## Problem

Voids nucleate in a burst while a 200 mm Czochralski silicon crystal cools. Find their final size distribution and their total number per volume.

**Premises.** Voids are born at rate $J$ per volume and time with negligible radius. None dissolve or merge, and each grows by
$$R\,\frac{dR}{dt}=g(t),\qquad g=D_VWX>0,$$
where $D_V$ is the vacancy diffusivity, $W$ the void volume gained per vacancy and $X$ the vacancy excess concentration. Time is counted from the burst centre. The model sets, for all $t$,
$$J(t)=J_0e^{-t^2/(2\tau^2)},\qquad g(t)=g_0e^{-t/\theta}.$$
Assumed parameters are $J_0$ = 2000 cm⁻³ s⁻¹, $\tau$ = 180 s, $g_0$ = 3 nm² s⁻¹ and $\theta$ = 900 s.

## Wrong attempt (reaches a wrong answer)

1. The distribution is $f=RJ(s)/g(s)$, with $s$ the birth time.
2. Voids born at $s=0$ end with radius $R_0=\sqrt{2g_0\theta}$ = 73.5 nm.
3. There, $f(R_0)=R_0J_0/g_0$ = 4.90 × 10⁷ cm⁻³ µm⁻¹.
4. $f$ counts the voids, so the total is $N=f(R_0)$ = 4.90 × 10⁷ cm⁻³.

## Symptom

Per nanometre of radius, the same $f(R_0)$ reads 4.90 × 10⁴ cm⁻³ nm⁻¹. A void count cannot depend on the unit of radius.

The answer also lacks $\tau$. As $\tau\to0$ at fixed $J_0$, the number nucleated tends to zero, but $f(R_0)$ stays put.

## Faulty line

Line 4 is at fault. $f$ is a density per unit radius: $f\,dR$ is the number of voids per volume between $R$ and $R+dR$. Lines 1 to 3 stand.

## Mended derivation

**Birth time.** Integrating the growth law from birth at $s$ to time $t$ gives
$$R^2=2\int_s^t g(t')\,dt'.$$
Differentiating at fixed $t$ gives $\partial s/\partial R=-R/g(s)$, so older voids are larger.

**Distribution.** The voids larger than $R$ are those born before $s(R,t)$:
$$N(>R)=\int_{-\infty}^{s}J(t')\,dt'.$$
Hence
$$f(R,t)=-\frac{\partial N(>R)}{\partial R}=\frac{R\,J(s)}{D_V(s)\,W\,X(s)}.$$

**Final state.** For $t\to\infty$, $R^2=2g_0\theta e^{-s/\theta}$. Therefore $g(s)=R^2/(2\theta)$ and $s=-2\theta\ln(R/R_0)$, which give
$$f(R)=\frac{2\theta J_0}{R}\exp\!\left[-\frac{2\theta^2}{\tau^2}\ln^2\frac{R}{R_0}\right].$$

**Total.** Since $f\,dR=J\,|ds|$,
$$N=\int_0^\infty f\,dR=\int_{-\infty}^{\infty}J\,ds=\sqrt{2\pi}\,J_0\tau.$$
The model's total is $N$ = **9.02 × 10⁵ cm⁻³**.

$\tau$ takes the values 180, 90 and 45 s in the plot of the final $f(R)$, with $J_0$ = 2000 cm⁻³ s⁻¹, $g_0$ = 3 nm² s⁻¹ and $\theta$ = 900 s held fixed. All the curves meet at the same height $f(R_0)$, but they narrow as $\tau$ falls, and the area under them, which is $N$, shrinks in proportion to $\tau$.

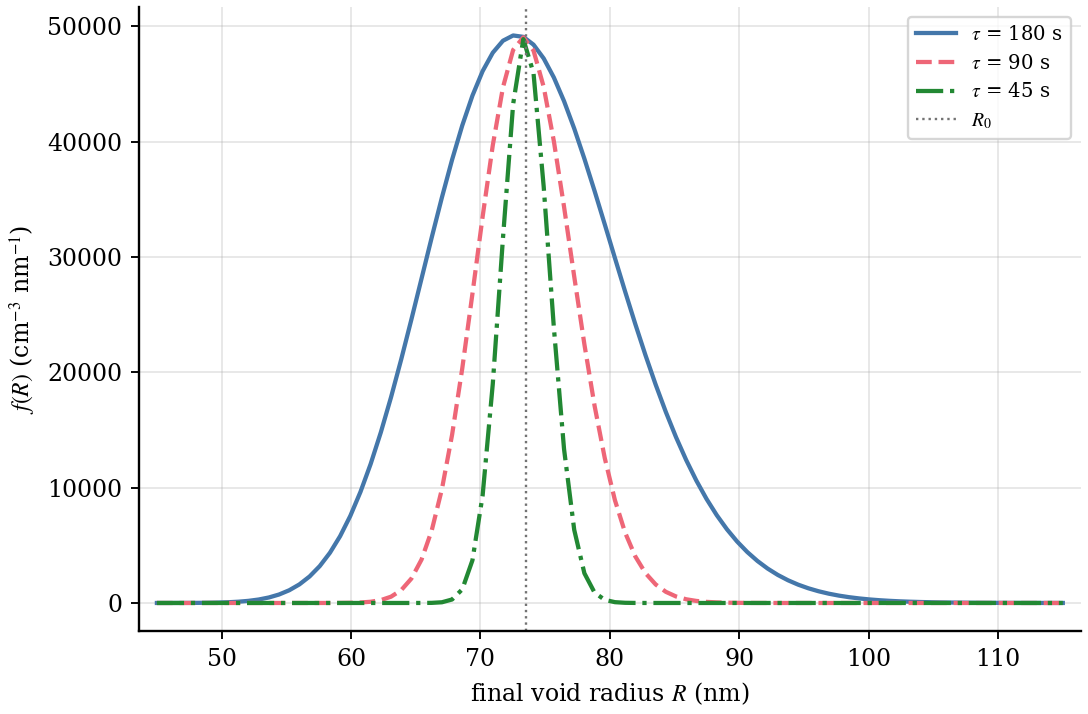

## Size of the error

With the radius in micrometres, the wrong total exceeds the right one by the factor
$$\frac{f(R_0)\times1\,\mu\mathrm{m}}{N}=\frac{2\theta}{\sqrt{2\pi}\,\tau}\,\frac{1\,\mu\mathrm{m}}{R_0},$$
which is 54.3. With nanometres the factor is 0.0543, an underestimate.

For a slice 1 mm thick across the whole crystal, with $N$ taken as uniform, the right count is 2.83 × 10⁷ voids. The micrometre reading gives 1.54 × 10⁹.